1. At the Lagrangian: what μ multiplies

The nuclei have d Cartesian coordinates R_I, collected in a column R, and a constant diagonal mass matrix M. The electrons occupy N orthonormal orbitals ψ_i, whose expansion coefficients form the columns of a matrix C. The projectors on the occupied and empty subspaces are P = CC† and Q = 1 − P. A dot marks a time derivative, † the Hermitian conjugate and ᵀ the transpose. Repeated indices I, J, K and a, b are summed. The Car–Parrinello Lagrangian is taken as

L = μ Tr(Ċ†Ċ) + ½ ṘᵀMṘ − E(P, R) + Tr[Λ(C†C − 1)].  (1)

Here E is the electronic energy including the repulsion of the nuclei, and the Hermitian matrix Λ holds the multipliers that enforce C†C = 1. The first term, μ Σ_i ⟨ψ̇_i|ψ̇_i⟩, is the fictitious kinetic energy. For a Lagrangian written with ½μ in this term, replace μ by μ/2 throughout. Since C is dimensionless, μ has the dimension mass × length².

The dynamical result rests on five premises.

(P1) The orbitals are expanded in a finite orthonormal basis that does not depend on R.

(P2) Every orbital is doubly occupied, and E is a smooth function of P and R. At fixed R, dE = 2 Tr(h dP) defines the Hermitian one-electron Hamiltonian h.

(P3) In the region considered, E has a smooth minimum P₀(R) with a positive definite Hessian for changes of the occupied subspace. The Born–Oppenheimer energy is E_BO(R) = E(P₀(R), R).

(P4) At the initial time C†Ċ = 0.

(P5) The motion is adiabatic: over the time interval considered, P − P₀(R) and its first two time derivatives are of order μ as μ → 0, while R, Ṙ and R̈ stay bounded.

2. At the words "parallel transport": a conservation law

Varying (1) with respect to C† gives

μC̈ = −2hC + CΛ.  (2)

Define A = C†Ċ, the rate at which the occupied orbitals rotate among themselves. Differentiating C†C = 1 gives A + A† = 0, so A and Ȧ are anti-Hermitian. From (2), however,

Ȧ = Ċ†Ċ + C†C̈ = Ċ†Ċ + (Λ − 2C†hC)/μ,

and every term on the right is Hermitian. A matrix that is both Hermitian and anti-Hermitian vanishes, so A is conserved. By (P4), A = 0 for the whole trajectory: ⟨ψ_i|ψ̇_j⟩ = 0 for all i and j. This is the parallel-transport condition, and the equation of motion maintains it.

3. At the fictitious kinetic energy: from orbitals to the projector

Let δ denote a derivative with respect to any real parameter. In δP = δC C† + C δC†, split δC into PδC + QδC. The parts containing P add up to C(C†δC + δC†C)C†, which vanishes by orthonormality. Hence

δP = Q δC C† + C δC† Q.  (3)

Multiply two such expressions and take the trace. Because QC = 0, two of the four products drop out, and the remaining two are complex conjugates:

Tr(δ₁P δ₂P) = 2 Re Tr(δ₁C† Q δ₂C).  (4)

With both derivatives taken in time and Q = 1 − CC†, this becomes

μ Tr(Ċ†Ċ) = ½ μ Tr(Ṗ²) + μ Tr(A†A).

The last term is quadratic in A, so its first variation vanishes on a path with A = 0. Every variation of P can be produced by a variation of C that preserves orthonormality. The path P(t), R(t) therefore makes stationary the action of

L′ = ½ μ Tr(Ṗ²) + ½ ṘᵀMṘ − E(P, R).  (5)

No expansion in μ has been made so far.

4. At "the orbitals follow the nuclei": they follow with a lag

Choose real local coordinates y_a on the set of projectors of rank N. By (P1) the function P(y) does not involve R. Write P_a = ∂P/∂y_a, and denote partial derivatives of E(y, R) by subscripts, as in E_a, E_I and E_aI. Since Ṗ = P_a ẏ_a, the derivative of ½Tr(Ṗ²) with respect to ẏ_a is Tr(P_a Ṗ), and that with respect to y_a is Tr(Ṗ_a Ṗ). The latter cancels one term of the time derivative of the former, and the equations of motion of (5) are

μ Tr(P_a P̈) = −E_a,    (MR̈)_I = −E_I.  (6)

Let y₀(R) be the coordinates of P₀(R), put y = y₀(R) + x, and let S_ab = E_ab be the Hessian at the minimum. Then E_a = S_ab x_b + O(x²). By (P5), replacing P by P₀ on the left of the first equation changes it at order μ². Thus

S_ab x_b = −μ Tr(P_a P̈₀) + O(μ²),  (7)

where P_a is evaluated at y₀ and P̈₀ is the second time derivative of P₀(R(t)). By (P3), S is invertible, so (7) fixes the lag x. The orbitals sit off the minimum by the amount needed for the restoring force to accelerate them along with it.

At fixed R, small free oscillations obey μ g_ab ẍ_b = −S_ab x_b with g_ab = Tr(P_a P_b), and their frequencies scale as 1/√μ. A free oscillation with amplitude of order μ would make ẍ of order one. Premise (P5) thus excludes it, and requires the initial state to contain the lag (7).

5. At the force on the nuclei: why the lag counts at first order

The lag raises the energy by ½ S_ab x_a x_b, which is of order μ². The force, however, is linear in x:

−E_I(y, R) = −E_I(y₀, R) − E_aI x_a + O(μ²).

Let ∂_I be the derivative with respect to R_I of a function of R, including its dependence through y₀. The minimum satisfies E_a(y₀(R), R) = 0 at every R. This has two consequences. First, E_I(y₀, R) = ∂_I E_BO. Second, differentiating the condition gives E_aI = −S_ab ∂_I y₀_b. The correction to the force is therefore ∂_I y₀_b S_ba x_a, and (7) supplies the product of S and x directly. With P_b ∂_I y₀_b = ∂_I P₀,

(MR̈)_I = −∂_I E_BO − μ Tr(∂_I P₀ P̈₀) + O(μ²).  (8)

The Hessian has cancelled: at a given path P₀(R(t)), a softer restoring force produces a larger lag and the same reaction on the nuclei.

6. At the effective Lagrangian: mass tensor and Christoffel force

The chain rule gives P̈₀ = ∂_J P₀ R̈_J + ∂_J∂_K P₀ Ṙ_J Ṙ_K. Define

ΔM_IJ(R) = μ Tr(∂_I P₀ ∂_J P₀),    G(R) = M + ΔM(R),  (9)

Γ_IJK = μ Tr(∂_I P₀ ∂_J∂_K P₀).

Then (8) reads

G_IJ R̈_J + Γ_IJK Ṙ_J Ṙ_K = −∂_I E_BO + O(μ²).  (10)

Differentiating (9) gives ∂_K G_IJ = Γ_IJK + Γ_JIK. Write this relation for the three choices of the differentiating index and use the symmetry of Γ in its last two indices. The result is

Γ_IJK = ½ (∂_J G_IK + ∂_K G_IJ − ∂_I G_JK),  (11)

so Γ is the Christoffel symbol of the first kind of the metric G. Now consider

L_eff = ½ Ṙᵀ[M + ΔM(R)]Ṙ − E_BO(R).  (12)

Its Euler–Lagrange equation is

G_IJ R̈_J + (∂_K G_IJ − ½ ∂_I G_JK) Ṙ_J Ṙ_K = −∂_I E_BO.

The product Ṙ_J Ṙ_K is symmetric in J and K, so the bracket can be replaced by its symmetric part, which is (11). Hence L_eff reproduces the nuclear motion of (1) to first order in μ under (P1)–(P5). The force −Γ_IJK Ṙ_J Ṙ_K is quadratic in the velocities and of the same order in μ as the added mass.

Since L_eff has no explicit time dependence, it conserves ½ ṘᵀGṘ + E_BO. The part ½ ṘᵀΔMṘ equals ½ μ Tr(Ṗ₀²), which by note 3 is the fictitious kinetic energy to first order. That energy is therefore present even without free orbital oscillations. It is the trace of the square of a Hermitian matrix times a positive factor, so ΔM is positive semidefinite and G is positive definite.

7. At the orbital form of ΔM: when the projector Q may be dropped

Let C(R) be any smooth choice of orbitals spanning the range of P₀(R). Equations (4) and (9) give

ΔM_IJ = 2μ Σ_i Re⟨∂_I ψ_i|Q|∂_J ψ_i⟩.  (13)

By (9) this is unchanged by a gauge transformation C → CU(R) with U unitary. With A_I = C†∂_I C and Q = 1 − CC†,

2μ Σ_i Re⟨∂_I ψ_i|∂_J ψ_i⟩ = ΔM_IJ + 2μ Re Tr(A_I† A_J).

In a parallel-transport gauge, where all A_I vanish, the tensor therefore takes the form

ΔM_IJ = 2μ Σ_i Re⟨∂_I ψ_i|∂_J ψ_i⟩.  (14)

Such a gauge exists at any chosen point R°: the matrix U = exp[−A_I(R°)(R_I − R°_I)] cancels every A_I there. For it to exist throughout a region, ∂_I A_J − ∂_J A_I must vanish along with the A_I, which requires

Ω_IJ = ∂_I C† Q ∂_J C − ∂_J C† Q ∂_I C = 0.

A gauge transformation turns Ω into U†ΩU and cannot remove a nonzero value. For example, the single orbital with components cos(θ/2) and e^(iχ) sin(θ/2) has Ω_θχ = (i/2) sin θ. Thus (14) holds point by point, each point with its own gauge, whereas (9) and (13) hold in any gauge.

8. At the dependence on configuration: the gap enters squared

Stationarity of E means that h commutes with P₀. Choose occupied eigenvectors ψ_i and empty eigenvectors ψ_m of h, and suppose that every difference of eigenvalues ε_m − ε_i is positive. Differentiate hP₀ − P₀h = 0 and take the matrix element between ψ_m and ψ_i:

⟨ψ_m|∂_I h|ψ_i⟩ + (ε_m − ε_i)⟨ψ_m|∂_I P₀|ψ_i⟩ = 0.

By (3), ∂_I P₀ has no elements within the occupied block or within the empty block. Substitution in (9) gives

ΔM_IJ = 2μ Σ_i Σ_m Re[⟨ψ_i|∂_I h|ψ_m⟩⟨ψ_m|∂_J h|ψ_i⟩]/(ε_m − ε_i)².  (15)

Here ∂_I h includes the change of h through P₀. A pair of levels contributes when the displacement couples them, and at fixed coupling its contribution grows as the inverse square of their separation.

9. At the statistical weight: which variables are thermal

The momentum conjugate to R in (12) is p = GṘ, and the Hamiltonian is

H_eff = ½ pᵀG⁻¹p + E_BO.

A further premise is needed for statistics.

(P6) The variables R and p have the normalisable canonical distribution exp(−βH_eff) dR dp, with β = 1/(k_B T), while the orbitals remain adiabatic.

At fixed R, diagonalise G by an orthogonal transformation of p, which has unit Jacobian. Each eigenvalue G_n gives a Gaussian integral equal to √(2πG_n k_B T). The product over n is (2πk_B T)^(d/2) √det G, so the configurational density is

ρ(R) ∝ exp[−βE_BO(R)] √det[M + ΔM(R)].  (16)

Writing ρ ∝ exp(−βW) and dropping the constant det M defines the free-energy surface

W = E_BO − ½ k_B T ln det(1 + M⁻¹ΔM).  (17)

To first order in μ, the logarithm of the determinant is Tr(M⁻¹ΔM). A constant ΔM cancels on normalisation, so the bias of configurational averages comes from the variation of det G with R. Dividing out that factor recovers the Born–Oppenheimer average of any function O(R):

⟨O⟩_BO = ⟨O/√det G⟩ / ⟨1/√det G⟩,

where the averages on the right are taken with (16).

The adiabatic clause of (P6) cannot be omitted. If all variables of (5) were canonical at T, the momentum integrals would give √(det M det μg), which does not depend on R. The weight would be ∫dy √(det g) exp[−βE(y, R)] up to a constant, and μ would drop out of it.

10. At the sign of the Christoffel force

The Gaussian distribution of p gives ⟨ppᵀ⟩ = k_B T G at fixed R, and therefore ⟨ṘṘᵀ⟩ = k_B T G⁻¹. The equation of motion in terms of momentum is ṗ_I = −∂_I E_BO + ½ Ṙᵀ(∂_I G)Ṙ. Averaging it at fixed R and using ∂_I ln det G = Tr(G⁻¹∂_I G) gives

⟨ṗ_I⟩ = −∂_I E_BO + ½ k_B T Tr(G⁻¹∂_I G) = −∂_I W.

For a single coordinate q, with a prime for d/dq, the inertial term here is +½ k_B T G′/G and points toward larger mass. The Christoffel force is −½ G′q̇², with mean −½ k_B T G′/G, and points the opposite way. The two agree because they drive different quantities: ṗ = Gq̈ + G′q̇². A trajectory entering a heavy region is slowed by the Christoffel force and stays longer. At fixed energy the time dq/|q̇| spent in an interval is proportional to √G, the same factor as in (16).

11. At the thermometer and the crossing rate

Define the kinetic temperature from the bare masses by d k_B T_kin = ⟨ṘᵀMṘ⟩ at fixed R. The velocity covariance of note 10 gives

T_kin = (T/d) Tr(MG⁻¹).  (18)

Since ΔM is positive semidefinite, T_kin ≤ T.

For a single coordinate, define the crossing rate ν as the equilibrium one-way flux through q = 0 divided by the population of q > 0. The flux contains the integral of (p/G) exp(−βp²/2G) over p from 0 to ∞, which equals k_B T whatever the value of G. The population contains √(2πGk_B T). Hence

ν = √(k_B T/2π) exp[−βE_BO(0)] / ∫₀^∞ √G exp(−βE_BO) dq.

The extra density at the dividing point is cancelled by the lower crossing speed. Dividing by the same expression with G = M gives

ν/ν_BO = 1/⟨√(G/M)⟩_BO,  (19)

with the average taken over q > 0.

12. At the vacancy: a two-level model of bond switching

Take a model Si vacancy with four orthonormal dangling orbitals |1⟩, …, |4⟩ on its four neighbours. The combination |u⟩ = (|1⟩ + |2⟩ − |3⟩ − |4⟩)/2 is bonding across the pairs 1–2 and 3–4. The combination |v⟩ = (|1⟩ − |2⟩ + |3⟩ − |4⟩)/2 is bonding across 1–3 and 2–4. Two electrons occupy one real orbital in the space of these two states,

ψ = cos(θ/2)|u⟩ + sin(θ/2)|v⟩.

The single nuclear coordinate q is the displacement along a unit vector in the Cartesian space of the four atoms, so its bare mass M is that of one Si atom. Positive q favours the first pairing and negative q the second. Passing through q = 0 breaks one pair of bonds and forms the other.

The model assumes h = −κqσ_z − wσ_x, where σ_z and σ_x are Pauli matrices in the basis u, v. The slope κ and the coupling w are assumed positive constants. All other orbitals are taken as independent of q, so they add nothing to ΔM, and the remaining energy is an assumed spring term ½kq². Then

E = ½kq² − 2κq cos θ − 2w sin θ,

and the fictitious kinetic energy is ¼ μθ̇². With ε = √(κ²q² + w²), the minimum lies at cos θ₀ = κq/ε, sin θ₀ = w/ε. The two levels are split by 2ε, and

E_BO = ½kq² − 2ε.

For 2κ² > kw this is a double well. Setting E_BO′ = 0 gives minima where ε equals ε_m = 2κ²/k, that is, at q = ±q_m with q_m = √(ε_m² − w²)/κ. The barrier at q = 0 has height E_b = (ε_m − w)²/ε_m and curvature −k_b, where k_b = 2κ²/w − k.

Differentiating cot θ₀ = κq/w gives θ₀′ = −κw/ε². A real normalised orbital satisfies ⟨ψ|ψ′⟩ = 0, so (14) applies, with ⟨ψ′|ψ′⟩ = ¼θ₀′². In terms of the length ℓ = w/κ,

ΔM(q) = ½ μθ₀′² = μκ²w²/(2ε⁴) = μℓ²/[2(q² + ℓ²)²].  (20)

The added mass peaks on the barrier, with ΔM(0) = μκ²/(2w²). The Christoffel force is

f = −½ ΔM′q̇² = μℓ²q q̇²/(q² + ℓ²)³.  (21)

It points away from the barrier, and at fixed speed its magnitude is largest at |q| = ℓ/√5.

13. At the remainder: the barrier without eliminating the orbital

Near the barrier put θ = π/2 + φ. To second order, E = −2w + ½kq² + 2κqφ + wφ², and the full equations of motion are

Mq̈ = −kq − 2κφ,    ½ μφ̈ = −2κq − 2wφ.

At fixed q the orbital oscillates with angular frequency ω = √(4w/μ). For a solution growing as exp(λt), the second equation gives φ = −(κ/w)q/(1 + λ²/ω²). Insert this in the first and use 2κ²/(wω²) = ΔM(0):

λ² [M + ΔM(0)/(1 + λ²/ω²)] = k_b.  (22)

This is a quadratic equation for λ² with one positive root. The effective Lagrangian gives instead λ_eff² = k_b/[M + ΔM(0)], and Born–Oppenheimer motion gives λ_BO² = k_b/M. For this motion, (20) overstates the added mass by the factor 1 + λ²/ω². Since λ²/ω² = μλ²/(4w), the discrepancy in the mass is of order μ², in agreement with (10).

14. At the numbers

Take M = 28.085 amu and T = 600 K. The assumed model parameters are κ = 1 eV/Å, w = 0.1 eV, k = 5 eV/Å² and μ = 400 ħ²/E_h, with E_h the hartree; this is μ = 0.0614 amu Å². All results below belong to the model.

The minima lie at q_m = 0.387 Å and its negative, and the barrier is E_b = 225 meV. The level splitting is 0.20 eV on the barrier and 0.80 eV in the wells. Both are smaller than the compiled band gap of bulk Si, 1.12 eV (listed by Wing, 2021).

By (20), the added mass rises from 0.0120 amu in the wells to 3.07 amu on the barrier, where it is 10.9 percent of M. Its width parameter is ℓ = 0.10 Å. At q = ℓ/√5 and the thermal mean q̇² = k_B T/G, the Christoffel force (21) is 0.0272 eV/Å, beside a Born–Oppenheimer force of 0.593 eV/Å.

On the barrier the orbital frequency is ω = 251 ps⁻¹. The full equation (22) gives λ = 68.39 ps⁻¹, so λ²/ω² = 0.074. The effective Lagrangian gives λ_eff = 68.15 ps⁻¹, while λ_BO = 71.79 ps⁻¹. Including ΔM thus reduces the deviation from the full Car–Parrinello growth rate to less than a tenth of that of λ_BO.

How far can μ be raised before L_eff ceases to describe the motion on the barrier? The plot shows the three growth rates against μ, with M, κ, w and k held at the values above. The full rate falls below λ_BO already at first order in μ, and λ_eff follows it closely up to about the assumed μ = 400 ħ²/E_h; at larger μ, λ_eff is increasingly too low, because (20) overstates the added mass by the factor 1 + λ²/ω².

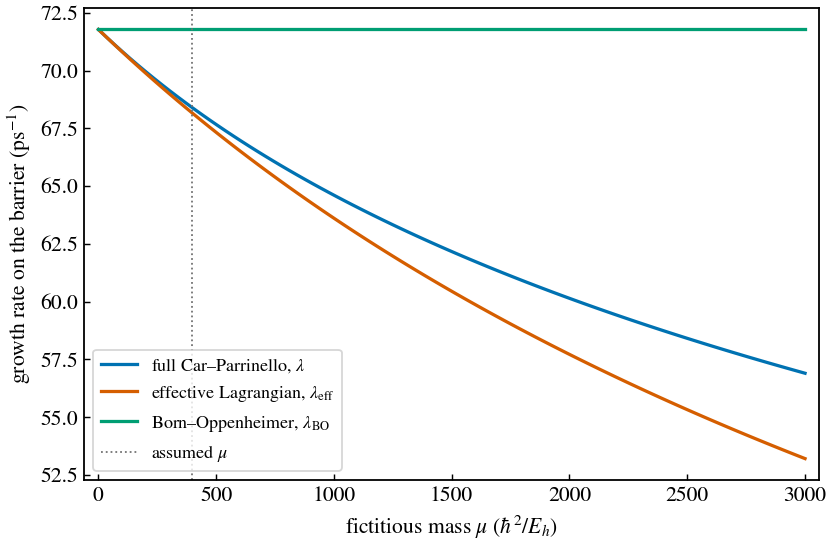

Under (P6), the ratio of the density at q = 0 to that at q_m exceeds its Born–Oppenheimer value by the factor √[G(0)/G(q_m)] = 1.053. By (17), the difference W(0) − W(q_m) lies 2.67 meV below E_b. By (18), the kinetic temperature on the barrier is 541 K. Quadrature of (19) gives a crossing rate 0.075 percent below the Born–Oppenheimer rate, although the relative density on the barrier is raised by 5.3 percent.